# The flicker-noise floor of correlated multiple sampling

Correlated multiple sampling (CMS) reads a pixel by averaging the source-follower output over a reset window, averaging it again over a signal window after the charge transfer, and subtracting the two averages. The noise of this difference is derived here from four premises.

1. **Output voltage.** The output is $v(t)=V_0+n(t)$ in the reset window and $v(t)=V_0-GN_e+n(t)$ in the signal window. Here $N_e$ is the number of transferred electrons, $G$ is the conversion gain in volts per electron at the follower output, and $n(t)$ is the noise. The level $V_0$ contains the pixel and column offsets and the stored reset level, and it is constant during one readout.
2. **Windows.** Both windows have length $T$ and uniform weight. Their centres are $D=T+g$ apart, where $g\ge 0$ is the gap between them. Adjacent windows have $g=0$.
3. **Noise.** The noise is stationary, has zero mean, and is described at the follower output by the one-sided power spectral density
$$S(f)=S_0+\frac{K}{f},\qquad f>0. \tag{1}$$
One-sided means that the variance in a band is the integral of $S$ over positive frequencies. The white density $S_0$ is in V²/Hz and the flicker coefficient $K$ is in V². Because the integral of (1) diverges at both ends, the spectrum is first confined to a band from $f_L$ to $f_H$. The limits $f_L\to0$ and $f_H\to\infty$ are then taken in the variance of the difference, unless a cutoff is stated.
4. **Processing.** Averaging and subtraction are linear and add no noise. The averages are continuous in time, except in Problem 6, which treats a finite number of samples.

## Problem 1. The readout as a filter

Let $y$ be the reset average minus the signal average. Find the mean of $y$, and write its variance as an integral over $S(f)$.

**Solution.** Put the time origin midway between the window centres. Then

$$y=\int_{-\infty}^{\infty} w(t)\,v(t)\,dt,$$

where the weight $w(t)$ equals $+1/T$ for $|t+D/2|<T/2$, equals $-1/T$ for $|t-D/2|<T/2$, and is zero elsewhere. The integral of $w$ vanishes, so $V_0$ cancels, and with it the offset part of the fixed-pattern noise. The mean is $\langle y\rangle=GN_e$ for every $T$ and $g$. A standard deviation $\sigma$ of $y$ therefore corresponds to $\sigma/G$ electrons.

Define the transfer function by $H(f)=\int w(t)\,e^{-2\pi i f t}\,dt$. A window of height $1/T$ centred on the origin has the transform $\sin(\pi fT)/(\pi fT)$. Moving it to $\mp D/2$ multiplies the transform by $e^{\pm i\pi fD}$, so

$$H(f)=\left(e^{i\pi fD}-e^{-i\pi fD}\right)\frac{\sin\pi fT}{\pi fT}=2i\,\sin(\pi fD)\,\frac{\sin\pi fT}{\pi fT}. \tag{2}$$

For stationary noise passed through a linear filter, the Wiener–Khinchin theorem gives

$$\sigma^2=\int_0^\infty S(f)\,|H(f)|^2\,df,\qquad |H(f)|^2=4\sin^2(\pi fD)\,\frac{\sin^2\pi fT}{(\pi fT)^2}. \tag{3}$$

The factor $4\sin^2(\pi fD)$ comes from the subtraction and makes $|H|^2$ vanish as $f^2$ at low frequency. The other factor comes from the averaging and makes its envelope fall as $1/f^2$ at high frequency. Since (3) is linear in $S$, the variance is the sum of a white part $\sigma_W^2$ and a flicker part $\sigma_F^2$, which can be found separately.

## Problem 2. The white part

Find $\sigma_W^2$ for any window length and any gap.

**Solution.** The weight $w$ is real, so $|H|^2$ is even in $f$, and the integral over positive frequencies is half the integral over all frequencies. Parseval's theorem then gives

$$\sigma_W^2=\frac{S_0}{2}\int_{-\infty}^{\infty}|H|^2\,df=\frac{S_0}{2}\int_{-\infty}^{\infty}w^2\,dt.$$

The windows do not overlap, and $w^2=1/T^2$ over a total time $2T$. Hence

$$\sigma_W^2=\frac{S_0}{2}\cdot\frac{2T}{T^2}=\frac{S_0}{T}. \tag{4}$$

Each window contributes $S_0/(2T)$, and the gap does not enter. The white variance falls inversely with the window length, so halving the white rms noise takes windows four times as long.

## Problem 3. The window length drops out of the flicker part

Show that $\sigma_F^2$ stays finite when the cutoffs are removed, and that it then depends on the timing through the single ratio $r=D/T$. For adjacent windows, bound the variance that finite cutoffs take away.

**Solution.** Substitute $x=\pi fT$, so that $df/f=dx/x$ and $\pi fD=rx$. The flicker part of (3) becomes

$$\sigma_F^2=K\int_{x_L}^{x_H}\frac{P(x)}{x^3}\,dx,\qquad P(x)=4\sin^2x\,\sin^2 rx, \tag{5}$$

with $x_L=\pi f_LT$ and $x_H=\pi f_HT$. At fixed $r$, the window length has left the integrand and remains in the limits.

The inequalities $|\sin u|\le|u|$ and $|\sin u|\le1$ give $P\le4r^2x^4$ and $P\le4$. The integrand is therefore bounded by $4r^2x$, which is integrable at the origin, and by $4/x^3$, which is integrable at infinity. Both cutoffs can be removed, with the result

$$\sigma_F^2=K\,\Phi(r),\qquad \Phi(r)=\int_0^\infty\frac{P(x)}{x^3}\,dx. \tag{6}$$

Adjacent windows have $r=1$ whatever their length, so their flicker variance is independent of $T$.

The substitution shows the reason. The spectrum $K/f$ holds the variance $K\ln(f_2/f_1)$ between $f_1$ and $f_2$, the same amount in every octave. Stretching the windows slides $|H|^2$ along the logarithmic frequency axis without changing its shape or height, so the filter collects the same flicker variance in its new position. For white noise, $df=dx/(\pi T)$ leaves the factor $1/T$ found in (4).

For $r=1$, integrate the bound $4x$ from $0$ to $x_L$ and the bound $4/x^3$ from $x_H$ to infinity. The variance $\delta\sigma_F^2$ that the cutoffs take away obeys

$$0\le\delta\sigma_F^2\le2K\left[(\pi f_LT)^2+\frac{1}{(\pi f_HT)^2}\right]. \tag{7}$$

With finite cutoffs, the independence of $T$ thus holds to within (7), which is a small fraction of $K$ when $\pi f_LT\ll1\ll\pi f_HT$.

## Problem 4. The constant for adjacent windows

Evaluate $\Phi(1)$.

**Solution.** Two integrations by parts lower the power of $x$ in the denominator:

$$\int\frac{P}{x^3}\,dx=-\frac{P}{2x^2}-\frac{P'}{2x}+\frac12\int\frac{P''}{x}\,dx.$$

Near the origin $P$ is of order $x^4$ and $P'$ is of order $x^3$, while at large $x$ both are bounded. The boundary terms vanish at both ends, and for any $r\ge1$

$$\Phi(r)=\frac12\int_0^\infty\frac{P''(x)}{x}\,dx. \tag{8}$$

For $r=1$,

$$P=4\sin^4x=\tfrac32-2\cos2x+\tfrac12\cos4x,\qquad P''=8\,(\cos2x-\cos4x).$$

What remains is an integral of a difference of cosines divided by $x$. Take $a,b>0$ and start the integration at $\epsilon>0$, so that each cosine term converges separately. Substituting $u=ax$ in one term and $u=bx$ in the other gives the same integrand with different lower limits:

$$\int_\epsilon^\infty\frac{\cos ax-\cos bx}{x}\,dx=\int_{a\epsilon}^{b\epsilon}\frac{\cos u}{u}\,du.$$

As $\epsilon\to0$, $\cos u$ tends to 1 throughout the interval on the right, and so

$$\int_0^\infty\frac{\cos ax-\cos bx}{x}\,dx=\ln\frac ba. \tag{9}$$

With $a=2$ and $b=4$, equation (8) gives $\Phi(1)=\tfrac12\cdot8\ln2=4\ln2$. The flicker variance of adjacent windows is

$$\boxed{\sigma_F^2=(4\ln2)K} \tag{10}$$

for any window length. The coefficient $4\ln2$ equals 2.773, and the rms value is 1.665 times $\sqrt K$. One octave of the spectrum holds $K\ln2$, so the readout collects as much variance as four unfiltered octaves.

## Problem 5. A gap for the charge transfer

Let a gap $g>0$ separate the windows, so that $r=1+g/T>1$. Find $\Phi(r)$, show that the gap raises the flicker variance, and bound the increase.

**Solution.** Write $P=(1-\cos2x)(1-\cos2rx)$ and expand the product:

$$P=1-\cos2x-\cos2rx+\tfrac12\cos2(r+1)x+\tfrac12\cos2(r-1)x.$$

Differentiating twice gives

$$\tfrac12P''=2\cos2x+2r^2\cos2rx-(r+1)^2\cos2(r+1)x-(r-1)^2\cos2(r-1)x.$$

The four coefficients add to zero, because $(r+1)^2+(r-1)^2=2r^2+2$. We may therefore subtract $\cos2x$ from each cosine without changing the sum. By (9), a term $c\,(\cos ax-\cos2x)$ contributes $-c\ln(a/2)$ to (8). The first term contributes nothing, and the other three give

$$\Phi(r)=(r+1)^2\ln(r+1)+(r-1)^2\ln(r-1)-2r^2\ln r. \tag{11}$$

As $r\to1$ the last two terms vanish, and (10) is recovered.

The derivatives of (11) are

$$\Phi'(r)=2\left[(r+1)\ln(r+1)+(r-1)\ln(r-1)-2r\ln r\right],$$

$$\Phi''(r)=2\ln\left(1-\frac1{r^2}\right).$$

The function $u\ln u$ is strictly convex, so the sum of its values at $r+1$ and $r-1$ exceeds twice its value at $r$. Hence $\Phi'>0$, and widening the gap raises the flicker variance.

The second derivative is negative, so $\Phi$ lies below its tangent at $r=1$. The slope of that tangent is the limit of $\Phi'$ as $r\to1$, which is $4\ln2$. The two statements together give

$$(4\ln2)K\;\le\;\sigma_F^2\;\le\;(4\ln2)K\left(1+\frac gT\right). \tag{12}$$

A gap raises the flicker variance by a fraction of at most $g/T$.

## Problem 6. A finite number of samples

Replace each of two adjacent windows by the mean of $M$ instantaneous samples spaced by $\Delta=T/M$. Take the noise spectrum to be (1) up to the Nyquist frequency $f_H=1/(2\Delta)$ and zero above it, with the signal levels as in premise 1. Find both parts of the variance and their limits for large $M$.

**Solution.** The reset samples lie at $t=-(k+\tfrac12)\Delta$ and the signal samples at $t=+(k+\tfrac12)\Delta$, for $k=0,\dots,M-1$. Their weights are $+1/M$ and $-1/M$. With $\theta=\pi f\Delta$, pairing the samples at opposite times gives

$$H_M(f)=\frac{2i}{M}\sum_{k=0}^{M-1}\sin(2k+1)\theta=\frac{2i\,\sin^2M\theta}{M\sin\theta}.$$

The sum telescopes, because $2\sin\theta\,\sin(2k+1)\theta=\cos2k\theta-\cos(2k+2)\theta$.

The white noise has the autocovariance

$$\int_0^{1/(2\Delta)}S_0\cos(2\pi f\tau)\,df=\frac{S_0\sin(\pi\tau/\Delta)}{2\pi\tau},$$

which vanishes at every lag $\tau$ that is a nonzero multiple of $\Delta$. The $2M$ samples of the white noise are thus uncorrelated, each with variance $S_0/(2\Delta)$. Their weighted sum has the variance

$$\sigma_W^2=\frac{2M}{M^2}\cdot\frac{S_0}{2\Delta}=\frac{S_0}{M\Delta}=\frac{S_0}{T},$$

in agreement with (4) for every $M$.

For the flicker part, set $x=\pi fT=M\theta$ again. The Nyquist frequency corresponds to $x=\pi M/2$, so

$$\sigma_F^2=K\phi_M,\qquad \phi_M=\int_0^{\pi M/2}\frac{4\sin^4x}{x\,[M\sin(x/M)]^2}\,dx. \tag{13}$$

The coefficient $\phi_M$ depends on the number of samples and not on their spacing. At fixed $x$, $M\sin(x/M)$ tends to $x$ as $M$ grows. Over the range of integration $M\sin(x/M)\ge2x/\pi$, so the integrand is bounded by $\pi^2\sin^4x/x^3$, which is integrable by Problem 3. The dominated convergence theorem then gives $\phi_M\to\Phi(1)=4\ln2$.

Numerical integration of (13) gives the following values.

| $M$ | $\phi_M$ | $\phi_M/(4\ln2)$ |
|---|---|---|
| 1 | 3.297 | 1.189 |
| 2 | 3.018 | 1.089 |
| 4 | 2.854 | 1.029 |
| 8 | 2.798 | 1.009 |
| 16 | 2.780 | 1.003 |

At a fixed sample spacing, going from 1 to 16 samples per window divides the white variance by 16. It divides the flicker variance by 1.19, and leaves it less than one percent above $(4\ln2)K$.

## Problem 7. The floor and the window length needed to approach it

Return to continuous averages, with $S_0>0$ and $K>0$. Find the greatest lower bound of the total noise over all window lengths and gaps. For adjacent windows, find the length at which the two parts are equal and the length that meets a target rms noise $\sigma_t$.

**Solution.** Adding (4) and (6) gives

$$\sigma^2=\frac{S_0}{T}+K\,\Phi\!\left(1+\frac gT\right). \tag{14}$$

At a fixed gap, the first term falls to zero as $T$ grows. The second is constant for $g=0$, and for $g>0$ it falls towards $(4\ln2)K$ by Problem 5. The total therefore decreases steadily towards the square of

$$\sigma_{\mathrm{fl}}=2\sqrt{K\ln2} \tag{15}$$

and stays above it for every finite $T$. This is the flicker-noise floor of CMS with two equal, uniformly weighted windows.

For adjacent windows, the two parts are equal at the crossover length

$$T_*=\frac{S_0}{(4\ln2)K}=\frac{1}{4f_c\ln2}, \tag{16}$$

where $f_c=K/S_0$ is the corner frequency at which the two terms of (1) are equal. The total noise then takes the form

$$\sigma=\sigma_{\mathrm{fl}}\sqrt{1+\frac{T_*}{T}}. \tag{17}$$

At $T=T_*$ the noise is $\sqrt2$ times the floor, so all further lengthening gains less than a factor $\sqrt2$ in rms noise. Solving (17) for $T$ gives the length that meets a target:

$$T=\frac{S_0}{\sigma_t^2-(4\ln2)K},\qquad \sigma_t>\sigma_{\mathrm{fl}}. \tag{18}$$

This length diverges as the target approaches the floor. A target at or below the floor cannot be met by any choice of $T$ and $g$.

## Problem 8. A buried-channel source follower

A buried-channel source follower has the given flicker coefficient $K$ = 10⁻¹¹ V² and is read with adjacent windows of length $T$ = 10 µs. To complete the model, assume a white density $S_0$ = 4 × 10⁻¹⁶ V²/Hz, which is 20 nV/√Hz, and assume a conversion gain $G$ = 50 µV per electron. Results that involve an assumed parameter are those of this model.

(a) Find the flicker floor and the share of its variance that comes from frequencies between $1/(10T)$ and $1/T$. Bound the effect of assumed cutoffs at 1 kHz and 1 MHz.

(b) Find the total noise and the crossover length.

(c) Find the flicker noise with an assumed transfer gap of 2 µs. Separately, find it with no gap and eight samples per window, under the premises of Problem 6.

(d) Compare several window lengths, and decide whether targets of 0.12 and 0.10 electrons rms can be met.

**Solution.** (a) Equation (10) gives a flicker variance of 2.77 × 10⁻¹¹ V². The floor (15) is **5.27 µV rms**, a value that follows from $K$ and is independent of the window length. With the assumed conversion gain it corresponds to 0.105 electrons.

The frequencies $1/(10T)$ and $1/T$ are 10 kHz and 100 kHz. Integrating (5) with $r=1$ from $x=\pi/10$ to $x=\pi$ shows that this band supplies 90.7 percent of the flicker variance. By (7), the assumed cutoffs take away at most 0.14 percent of that variance.

(b) Equation (4) gives a white variance of 4.00 × 10⁻¹¹ V², or 6.32 µV rms. The variances add to a total of 8.23 µV rms, or 0.165 electrons. The corner frequency is 25 kHz, and (16) gives $T_*$ = 14.4 µs. The windows are shorter than $T_*$, so the white part is the larger one. Flicker noise supplies 40.9 percent of the total variance.

(c) The gap makes $r$ = 1.2, and (11) gives $\Phi$ = 3.227. The flicker variance rises by 16.4 percent, within the bound of 20 percent set by (12). The flicker noise becomes 5.68 µV rms, while the white part is unchanged.

With no gap and eight samples per window, the sample spacing is 1.25 µs and the Nyquist frequency is 400 kHz. Equation (13) gives a flicker noise of 5.29 µV rms.

(d) The table lists rms values from (14). The last column includes the assumed gap, and the other noise columns are for adjacent windows.

| $T$ (µs) | White (µV) | Flicker (µV) | Total (µV) | Total (electrons) | Total with gap (µV) |
|---|---|---|---|---|---|
| 2.5 | 12.65 | 5.27 | 13.70 | 0.274 | 14.18 |
| 10.0 | 6.32 | 5.27 | 8.23 | 0.165 | 8.50 |
| 40.0 | 3.16 | 5.27 | 6.14 | 0.123 | 6.25 |
| 160.0 | 1.58 | 5.27 | 5.50 | 0.110 | 5.53 |

Lengthening the adjacent windows sixteenfold from 10 µs divides the white rms noise by 4 and the total by 1.50.

The target of 0.12 electrons corresponds to 6 µV, which is above the floor. By (18) it is met with adjacent windows of 48.3 µs each, for a total averaging time of 96.7 µs.

The target of 0.10 electrons corresponds to 5 µV, which is below the floor of 5.27 µV, so no window length meets it. By (15), bringing the floor below this target requires $K$ to be less than 9.02 × 10⁻¹² V² at the same conversion gain, or a conversion gain above 52.7 µV per electron at the same output-referred $K$.

The window length $T$ is varied in the figure, which shows the rms noise from (14) for adjacent windows and for the assumed gap of 2 µs, with $K$ = 10⁻¹¹ V² and $S_0$ = 4 × 10⁻¹⁶ V²/Hz held fixed. The white part falls as $1/\sqrt T$ and crosses the flicker floor of 5.27 µV at $T_*$ = 14.4 µs. Beyond this length both totals level off towards the floor without reaching it, and the excess due to the gap fades as $g/T$ shrinks.

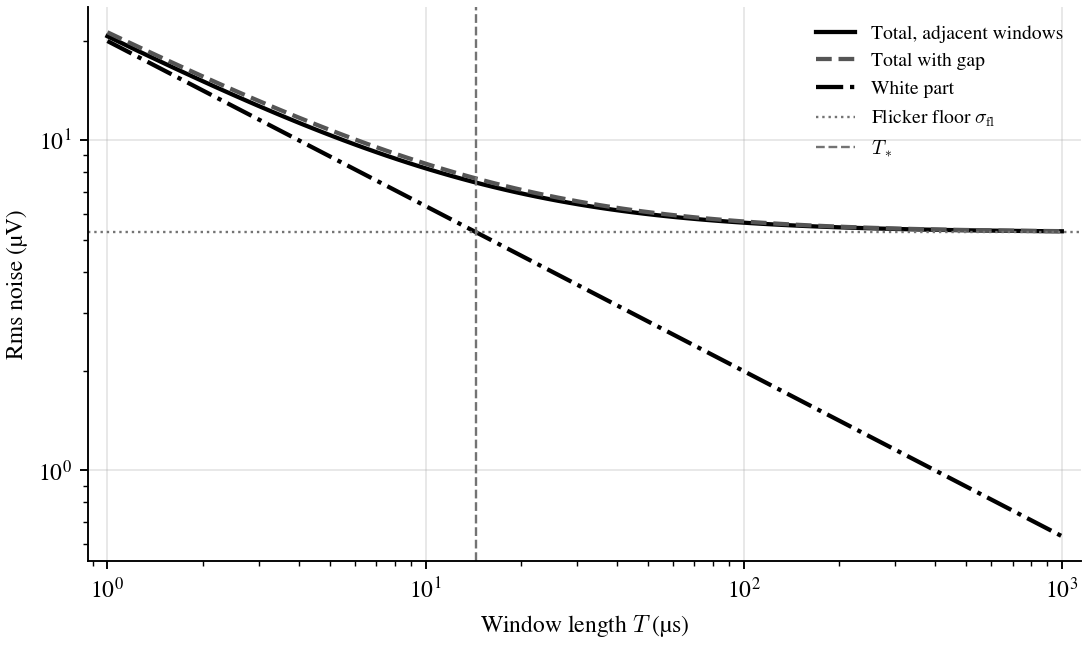

